FREEZING LAW WITH CONDUCTION AND INTERFACE KINETICS

1. Geometry and conventions

A layer of thickness d lies on a flat wall. The coordinate x runs from the wall (x = 0) to the free surface (x = d). Solid fills 0 < x < s(t) and melt fills s(t) < x < d. The front velocity V = ds/dt is positive for freezing. The heat flux q is positive along +x. Time t is counted from the start of freezing.

Symbols:
Tm: equilibrium melting temperature of a flat front
Tw: wall temperature
Ti: temperature of the moving front
ΔT = Tm − Tw: total temperature drop available
L: latent heat per unit volume, L > 0
K, K_l: thermal conductivities of solid and melt
m: kinetic coefficient, a velocity per kelvin of undercooling

2. Premises

P1. The substance has one component and is at constant pressure. The front is planar and all fields depend on x and t alone. Both phases have the same density and are at rest.

P2. Heat moves by Fourier conduction: q = −K ∂T/∂x in the solid and q = −K_l ∂T/∂x in the melt. Both conductivities are positive constants.

P3. Conduction is quasi-steady: the heat capacities of both phases are set to zero. The enthalpy per unit volume is then 0 in the solid and the constant L in the melt.

P4. The wall holds the base of the layer at a constant Tw < Tm, with no contact resistance. No heat crosses the free surface. The layer contains no heat source; a laser pulse that melted it has ended before t = 0.

P5. The temperature is continuous across the front. Atoms attach according to the linear law

V = m(Tm − Ti),   (1)

with constant m > 0.

P6. At t = 0 the whole layer is melt at Tm, so s(0) = 0. The wall seeds the solid without delay, and no solid nucleates ahead of the front.

The results below hold under P1–P6, from t = 0 until s reaches d.

3. Temperature fields

Inside either phase, energy conservation reads c ∂T/∂t = −∂q/∂x, with c the heat capacity per unit volume. By P3 the left side is zero. Hence q is independent of x within each phase at each instant.

Solid. Constant q and constant K make T linear in x. The end values are T(0) = Tw by P4 and T(s) = Ti by P5. For s > 0,

T(x) = Tw + (Ti − Tw) x/s,   q_s = −K(Ti − Tw)/s.   (2)

For Ti > Tw the flux q_s is negative: heat flows toward the wall.

Melt. The flux is uniform and vanishes at x = d by P4, so it vanishes throughout the melt. The gradient is then zero, and continuity at the front gives

q_l = 0,   T(x) = Ti for s < x < d.   (3)

The melt starts at Tm, but it stores no sensible heat. It therefore follows the front temperature at once and delivers no conducted heat to the front.

4. Heat balance at the front

Take two fixed planes x = a and x = b with 0 < a < s < b < d. By P3 the enthalpy between them, per unit area, is that of the melt they enclose:

H = L(b − s),   so   dH/dt = −LV.

No matter crosses the planes and the pressure is constant (P1). The change of H thus equals the heat entering at a minus the heat leaving at b:

−LV = q_s − q_l.

Insert (2) and (3):

LV = K(Ti − Tw)/s.   (4)

This is the Stefan condition for the present problem. The latent heat released at the front is conducted through the solid to the wall.

5. Front velocity and front temperature

At a given s, equations (1) and (4) are two linear equations for the unknowns V and Ti. Solve each for its temperature drop:

Tm − Ti = V/m   (drop that drives attachment),
Ti − Tw = LVs/K   (drop that drives conduction).

Add them. The unknown Ti cancels:

ΔT = V (1/m + Ls/K).   (5)

Define the kinetic length ℓ and the velocity V₀ by

ℓ = K/(mL),   V₀ = mΔT.   (6)

Then 1/m + Ls/K = (s + ℓ)/(mℓ), and (5) gives

V = V₀ ℓ/(s + ℓ) = KΔT/[L(s + ℓ)].   (7)

The heat flux into the wall is LV = ΔT/(s/K + ℓ/K). Two thermal resistances per unit area therefore act in series: s/K for the solid and ℓ/K = 1/(mL) for the front. The front resists as much as a slab of solid of thickness ℓ.

Put (7) back into the two drops:

Tm − Ti = ΔT ℓ/(s + ℓ),   Ti − Tw = ΔT s/(s + ℓ).   (8)

Consequences of (7) and (8):
• Tw ≤ Ti < Tm for every s ≥ 0. The front is undercooled and V > 0, so s rises monotonically.
• As s → 0, Ti → Tw and V → V₀. The starting velocity is finite.
• As s grows, the front slows and its temperature rises toward Tm.
• The two drops are equal at s = ℓ, where V = V₀/2.

6. Integration: the freezing law

Write V = ds/dt in (5). The left side is constant, and the right side is a total derivative:

ΔT = (1/m + Ls/K) ds/dt = d/dt [s/m + (L/K) s²/2].

Integrate from 0 to t with s(0) = 0 (P6):

(L/K) s²/2 + s/m = (Tm − Tw) t.   (9)

This is the freezing law. Each term has the dimension of temperature × time.

The left side of (9) is zero at s = 0 and increases strictly and without bound for s > 0. Each t ≥ 0 therefore has one root s ≥ 0. To find it, multiply (9) by 2(K/L) and use (6):

s² + 2ℓs = 2(K/L)ΔT t.

Add ℓ² to both sides and take the positive square root:

s(t) = √(ℓ² + 2(K/L)ΔT t) − ℓ.   (10)

The negative square root gives s < 0 and is rejected.

If the pulse leaves a solid thickness s₀ unmelted, P6 is replaced by s(0) = s₀. Sections 3–5 do not use the initial thickness, so (5) stands and the lower limit of the integral changes:

(L/K)(s² − s₀²)/2 + (s − s₀)/m = ΔT t.

From here on s₀ = 0.

7. Scaled form

Define the time scale and the scaled variables

τ = ℓ/V₀ = K/(m²LΔT),   σ = s/ℓ,   θ = t/τ.   (11)

Since Lℓ²/K = ℓ/m and ΔT τ = ℓ/m, dividing (9) by ℓ/m gives

σ²/2 + σ = θ,   σ = √(1 + 2θ) − 1.   (12)

From (7) and (8),

V/V₀ = (Tm − Ti)/ΔT = 1/(1 + σ) = 1/√(1 + 2θ).   (13)

No parameter remains in (12) or (13). The length ℓ does not contain ΔT, so a colder wall shortens the time scale and leaves the crossover thickness unchanged.

Energy check. By (7) and (12) the flux into the wall is KΔT/[ℓ√(1 + 2θ)]. Integrate it over time, with dt = τ dθ:

Q = (KΔT τ/ℓ) [√(1 + 2θ) − 1] = (K/m) σ = Lℓσ = Ls.

The heat Q received by unit area of wall equals the latent heat of the solid formed.

8. The two limits

Kinetic control. Define s_k = V₀t, the thickness that (9) gives for K → ∞. Multiplying (9) by m gives s = s_k − s²/(2ℓ). For t > 0 this shows s < s_k. Using that inequality in the quadratic term,

s_k − s_k²/(2ℓ) < s < s_k.   (14)

The ratio s_k/ℓ equals θ, so s/s_k lies between 1 − θ/2 and 1. For θ ≪ 1 growth is linear in time, at a rate set by m and ΔT.

Conduction control. Define s_c = √(2(K/L)ΔT t), the thickness that (9) gives for m → ∞. In that limit ℓ → 0, and by (8) the front is at Tm. Equation (10) reads s = √(ℓ² + s_c²) − ℓ. For t > 0 the square root lies between s_c and s_c + ℓ, so

s_c − ℓ < s < s_c.   (15)

The ratio s_c/ℓ equals √(2θ), so s/s_c → 1 as θ → ∞. For θ ≫ 1 growth is parabolic, at a rate set by K/L and ΔT. The difference between s and s_c persists, however:

s − (s_c − ℓ) = ℓ²/[√(ℓ² + s_c²) + s_c] → 0.

At late times the front trails the pure conduction front by the fixed distance ℓ.

The plot below shows the scaled thickness σ of (12) against θ on logarithmic axes, together with the two limits s_k/ℓ = θ and s_c/ℓ = √(2θ). The full law lies below both, and its slope on these axes falls from 1 under kinetic control to 1/2 under conduction control. Near the marked thickness s = ℓ, where the two temperature drops are equal, neither limit describes the growth well.

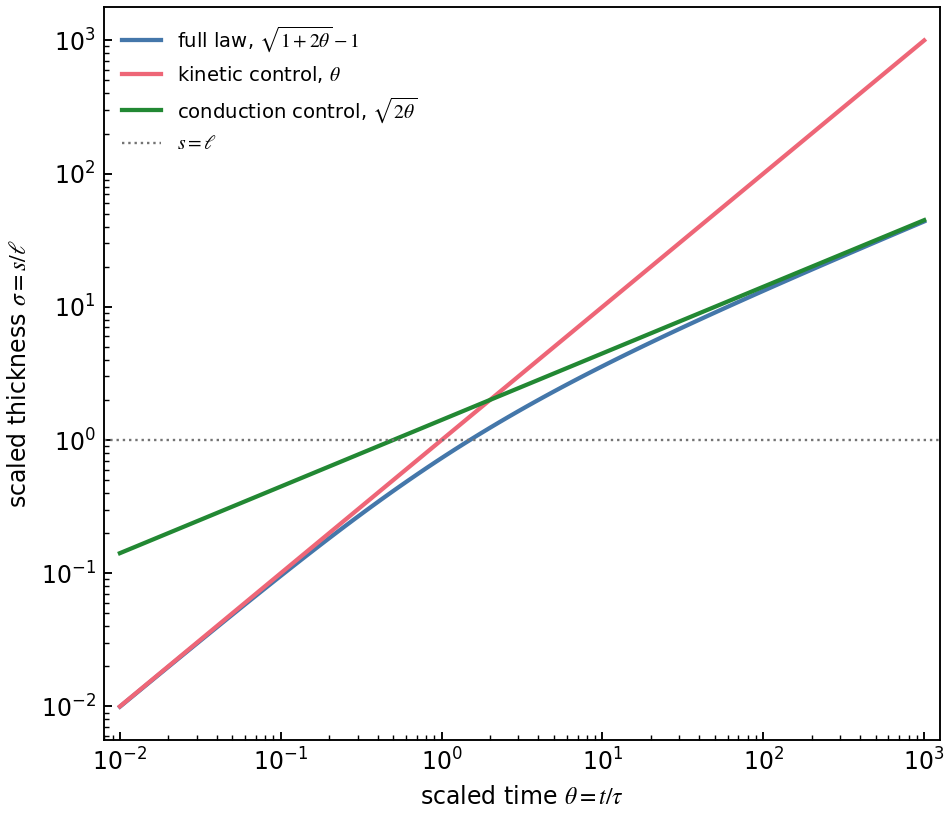

9. Time to freeze the layer

Set s = d in (9). The freezing time is a sum:

t_f = t_k + t_c,   t_k = d/(mΔT),   t_c = (L/K) d²/(2ΔT).   (16)

Here t_k is the time under kinetic control alone and t_c the time under conduction control alone. Their ratio and the kinetic share of the total are

t_c/t_k = d/(2ℓ),   t_k/t_f = 2ℓ/(d + 2ℓ).   (17)

The two times are equal at d = 2ℓ, whereas the two temperature drops are equal at s = ℓ. The factor of two arises because the resistance of the solid grows linearly from zero: its average over the thickness frozen is half its final value.

10. Size of the terms dropped by P3

Give both phases the same heat capacity c per unit volume and define the Stefan number

St = cΔT/L.

Evaluate the dropped storage terms on the solution found above, and compare each with the latent heat term that was kept.

Solid. By (2) and (8), T = Tw + ΔT x/(s + ℓ). At fixed x, therefore, ∂T/∂t = −ΔT xV/(s + ℓ)². Multiply by c and integrate from 0 to s. The storage rate per unit area is −cΔT V s²/[2(s + ℓ)²]. Its magnitude divided by LV is

r_s = (St/2) s²/(s + ℓ)² < St/2.   (18)

Melt. By (8), dTi/dt = ΔT ℓV/(s + ℓ)². By (3) the storage rate per unit area is c(d − s) dTi/dt. Divided by LV it is

r_l = St ℓ(d − s)/(s + ℓ)² ≤ St d/ℓ.   (19)

The largest value occurs at s = 0, since the numerator falls and the denominator rises with s.

Start. At t = 0 the model takes the melt from Tm to Tw at once. The heat dropped in this step is cΔT d per unit area, a fraction St of the total latent heat Ld.

All three ratios vanish as St → 0 at fixed d/ℓ.

11. Illustration: a germanium layer regrowing after a laser pulse

A pulse has melted a germanium layer of thickness d = 1000 nm down to a crystalline base, which serves as seed and as wall. The base is held at ΔT = 50 K below the melting temperature.

For K take the compiled thermal conductivity of germanium, 58 W/(m K) (Ioffe Institute, temperature not stated). The model assumes that this value applies between Tw and Tm. The other parameters are assumed round values:

L = 2500 J/cm³,   m = 0.05 m/(s K),   c = 2 J/(cm³ K).

The results are those of this model layer. From (6) and (11):

ℓ = 464 nm,   V₀ = 2.50 m/s,   τ = 186 ns.

Equations (9), (7) and (8) give the course of the regrowth:

s (nm) | t (ns) | V (m/s) | Tm − Ti (K)
0 | 0 | 2.50 | 50.0
250 | 127 | 1.62 | 32.5
500 | 308 | 1.20 | 24.1
750 | 542 | 0.96 | 19.1
1000 | 831 | 0.79 | 15.8

The front passes s = ℓ at t = 3τ/2 = 278 ns. Before that moment attachment takes the larger part of ΔT; afterward conduction does. The wall receives Ld = 0.250 J/cm² in all.

The Stefan number is St = 0.040. By (18), r_s rises to 0.0093 at the end of regrowth. By (19), r_l starts at 0.086 and falls to zero.

By (16) the two contributions to the regrowth time are t_k = 400 ns and t_c = 431 ns. They are within a tenth of each other, because d is close to 2ℓ = 928 nm. A calculation that kept the front at Tm would return t_c and miss 48 % of the total. With conduction and attachment together, the layer regrows in

t_f = 831 ns.